## Appendix: Wall temperatures in a liquid-cooled cavity between a silicon carbide switch and a diode

### Problem

A silicon carbide switch (die 1) and a low-loss diode (die 2) face each other across a plane gap of width $b$. A water-glycol coolant flows through the gap in the $x$ direction. Both dies are heated from the inlet, $x=0$, onwards. The fluxes $q_1$ and $q_2$ are uniform and count as positive when heat enters the liquid.

| Quantity | Value | Status |
|---|---|---|
| Flux from the switch, $q_1$ | 30 W/cm² | given |
| Flux from the diode, $q_2$ | 3 W/cm² | given |
| Gap, $b$ | 0.1 mm | given |
| Mean velocity, $U$ | 0.3 m/s | given |
| Inlet temperature, $T_\mathrm{in}$ | 300 K | given |
| Distance from the inlet, $x$ | 10 mm | given |
| Thermal conductivity of the coolant, $k$ | 0.4 W/(m K) | assumed |
| Heat capacity of the coolant per volume, $C$ | 3.6 J/(cm³ K) | assumed |

The flow is steady, laminar and single-phase, with constant properties. Velocity and temperature depend on $x$ and on the distance $y$ from wall 1 alone. Conduction along the flow and viscous heating are neglected. At the section considered, the velocity profile and the shape of the temperature profile are developed.

Find, at this section:

1. the bulk temperature of the liquid;
2. the temperatures of the two wetted walls and the Nusselt number of wall 1;
3. the diode flux at which wall 2 would be at the bulk temperature, with $q_1$ unchanged.

### Solution

**Bulk temperature.** The bulk temperature is the flow-weighted mean

$$T_b=\frac{1}{Ub}\int_0^b u\,T\,dy .$$

An energy balance from the inlet to $x$ gives

$$T_b-T_\mathrm{in}=\frac{(q_1+q_2)\,x}{C\,U\,b}.$$

With the data,

$$T_b-T_\mathrm{in}=\frac{(30+3)\,\mathrm{W\,cm^{-2}}\times 10\,\mathrm{mm}}{3.6\,\mathrm{J\,cm^{-3}\,K^{-1}}\times 0.3\,\mathrm{m\,s^{-1}}\times 0.1\,\mathrm{mm}}=30.6\,\mathrm{K},$$

so that $T_b$ = 330.6 K.

**Temperature profile.** Let $\eta=y/b$. A constant pressure gradient and no slip at the walls give a parabolic velocity profile, which the mean velocity $U$ fixes as

$$u=6U\eta(1-\eta).$$

In the developed region $T(x,y)=T_b(x)+\theta(\eta)$. Hence $\partial T/\partial x=dT_b/dx=(q_1+q_2)/(CUb)$, and the energy equation $C\,u\,\partial T/\partial x=k\,\partial^2T/\partial y^2$ becomes

$$\theta''=\frac{b}{k}(q_1+q_2)\,6\eta(1-\eta),$$

where primes denote derivatives with respect to $\eta$. Heat entering at wall 1 requires $\theta'(0)=-bq_1/k$. One integration yields

$$\theta'=\frac{b}{k}\left[-q_1+(q_1+q_2)(3\eta^2-2\eta^3)\right].$$

At $\eta=1$ this equals $bq_2/k$, which is the flux condition at wall 2. A second integration gives

$$\theta=\theta_1+\frac{b}{k}\left[-q_1\eta+(q_1+q_2)\left(\eta^3-\tfrac12\eta^4\right)\right],$$

with $\theta_1=T_1-T_b$.

**Wall excess.** The definition of $T_b$ requires $\int_0^1 6\eta(1-\eta)\,\theta\,d\eta=0$. The two integrals needed are

$$\int_0^1 6\eta(1-\eta)\,\eta\,d\eta=\frac12,\qquad \int_0^1 6\eta(1-\eta)\left(\eta^3-\tfrac12\eta^4\right)d\eta=\frac{9}{70}.$$

Therefore

$$T_1-T_b=\frac{b}{k}\left[\frac{q_1}{2}-\frac{9(q_1+q_2)}{70}\right]=\frac{2b}{k}\,\frac{26q_1-9q_2}{140}.$$

Setting $\eta=1$ in the profile gives the excess of wall 2, which is the same expression with the fluxes exchanged:

$$T_2-T_b=\frac{2b}{k}\,\frac{26q_2-9q_1}{140}.$$

**Numbers for the walls.** For the switch,

$$T_1-T_b=\frac{2\times 0.1\,\mathrm{mm}}{0.4\,\mathrm{W\,m^{-1}\,K^{-1}}}\times\frac{(26\times 30-9\times 3)\,\mathrm{W\,cm^{-2}}}{140}=26.9\,\mathrm{K}.$$

For the diode,

$$T_2-T_b=\frac{2\times 0.1\,\mathrm{mm}}{0.4\,\mathrm{W\,m^{-1}\,K^{-1}}}\times\frac{(26\times 3-9\times 30)\,\mathrm{W\,cm^{-2}}}{140}=−6.86\,\mathrm{K}.$$

The wall temperatures are $T_1$ = 357.4 K and $T_2$ = 323.7 K.

With $h_1=q_1/(T_1-T_b)$ and the hydraulic diameter $2b$ of a wide gap,

$$\mathrm{Nu}_1=\frac{2b\,h_1}{k}=\frac{140}{26-9q_2/q_1}=5.58.$$

**Why the diode wall can be colder than the bulk.** The diode heats the liquid although its wall is below $T_b$, because the direction of heat flow depends on the gradient at the wall. Since $\theta''>0$ inside the gap, $\theta'$ rises steadily from a negative value at wall 1 to a positive value at wall 2. It vanishes once, where $3\eta^2-2\eta^3=q_1/(q_1+q_2)$, at $\eta$ = 0.814. There the liquid is coldest, with $\theta$ = −7.77 K, and wall 2 is warmer than this layer.

**Diode flux for zero excess.** Setting $T_2=T_b$ gives

$$q_2=\frac{9}{26}\,q_1=\frac{9}{26}\times 30\,\mathrm{W\,cm^{-2}}=10.4\,\mathrm{W\,cm^{-2}}.$$

The given diode flux is smaller, in agreement with the negative excess of wall 2.

The temperature excess $\theta=T-T_b$ is plotted across the gap for the given diode flux of 3 W/cm² and for the zero-excess flux of 10.4 W/cm², with $q_1$ = 30 W/cm², $b$ = 0.1 mm and $k$ = 0.4 W/(m K) held fixed. Both curves pass through a minimum inside the gap and rise towards wall 2, where the first ends below the bulk temperature and the second exactly at it.

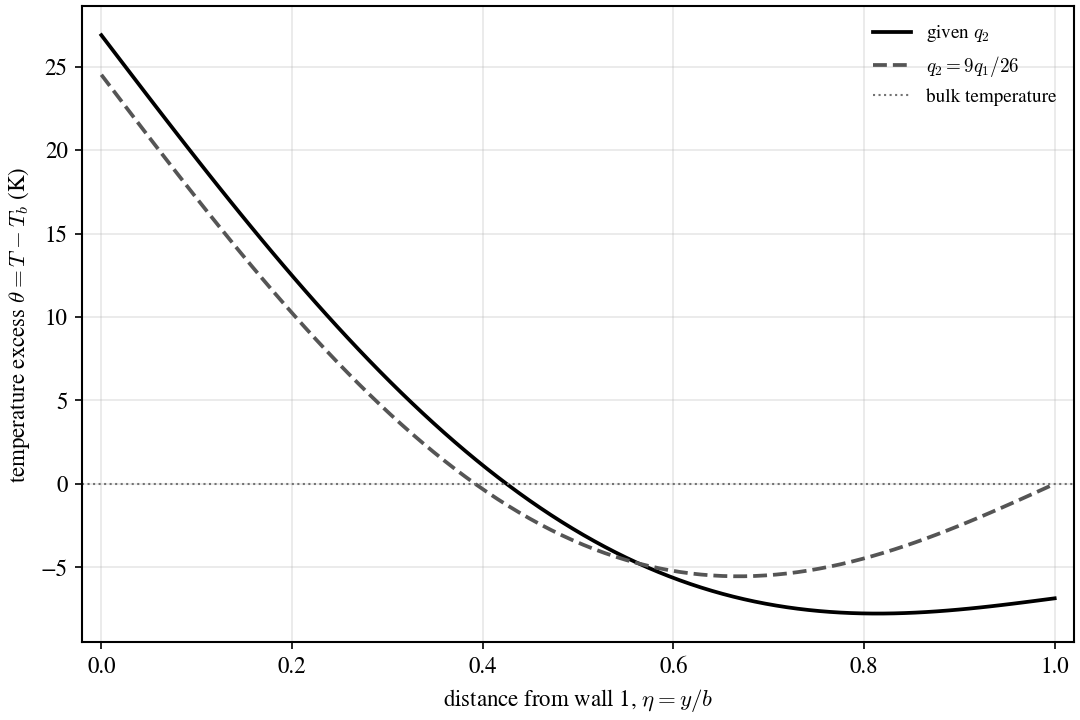

### Answers

1. $T_b$ = 330.6 K.
2. $T_1$ = 357.4 K, $T_2$ = 323.7 K and $\mathrm{Nu}_1$ = 5.58.
3. $q_2$ = 10.4 W/cm².

The temperatures are those of the model coolant with the assumed $k$ and $C$.